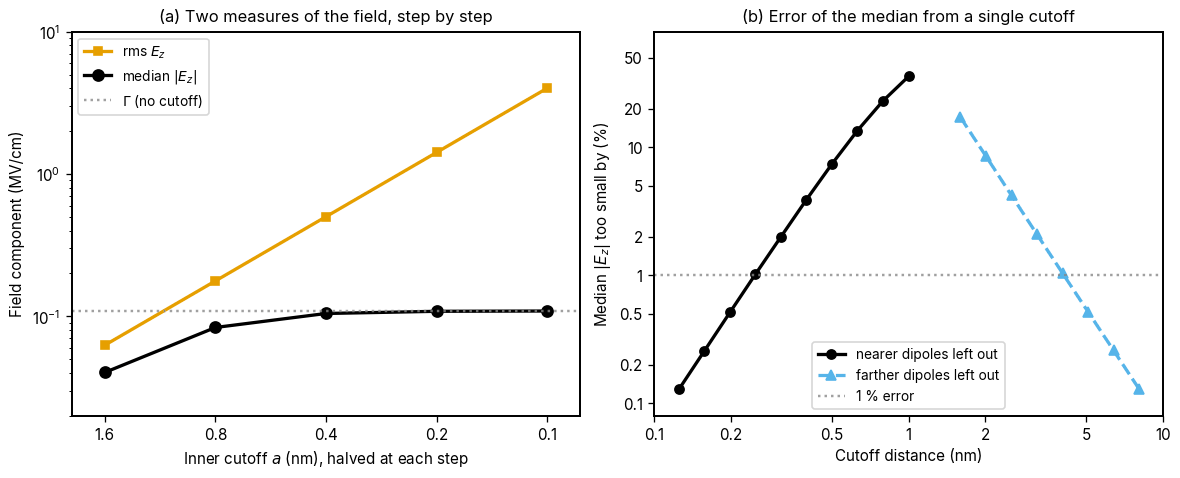

**Subject: Cutoffs for the moist-film field sampler**

Hi Nandini,

For the median $|E_z|$ within 1 %, use an inner cutoff of **0.2 nm** and an outer radius of **6 nm** around the probe point. At 0.1 dipoles per nm³ that means about 90 dipoles per configuration.

The choice comes from panel (b). Both cutoffs make the median too small, so their errors share one budget. Go up from 0.2 nm to the black curve: about half of your 1 % is gone. Then find 6 nm on the blue curve, between the second and third triangles from the right, and check that it fits in what is left. Each curve has only one cutoff switched on, but errors this small simply add to a good approximation. The pair where the two curves cross the dotted line would therefore miss your target by about a factor of two.

If you later need more accuracy, both errors follow a cube law. Doubling the outer radius cuts its error eightfold, for eight times as many dipoles. Halving the inner cutoff gains the same factor and costs almost nothing, since so few dipoles lie that close.

Please don't use the rms field as the convergence check. In panel (a) the orange line climbs by a factor of about 2.8 each time the inner cutoff is halved, with no sign of levelling off. At your 0.2 nm it is already more than ten times the dotted line, $\Gamma$, which is the exact median without any cutoff. Rare, very close dipoles control the rms; they hardly move the median.

Two things to watch:

- **Wetter films.** The errors depend only on the number of dipoles expected inside the cutoff sphere. At eight times the density, an inner cutoff of 0.2 nm acts like 0.4 nm does here. Read the black curve there, and you'll see why the inner cutoff has to shrink as the water content rises. The 6 nm can stay, or be halved to save time.
- **Number of configurations.** Sampling scatter comes on top of the cutoff errors. For $N$ independent configurations, the relative standard error of the median is about $\pi/(2\sqrt{N})$, or 0.5 % for 100,000.

The curves are numerical results for randomly placed and oriented 2 D point dipoles in a uniform medium of relative permittivity 2.5. So 0.2 nm is a numerical setting for that model, not a molecular radius. If you move on from typical fields to the strongest ones, you'll need a real molecular shape and a physical distance of closest approach.

Best,
Tomasz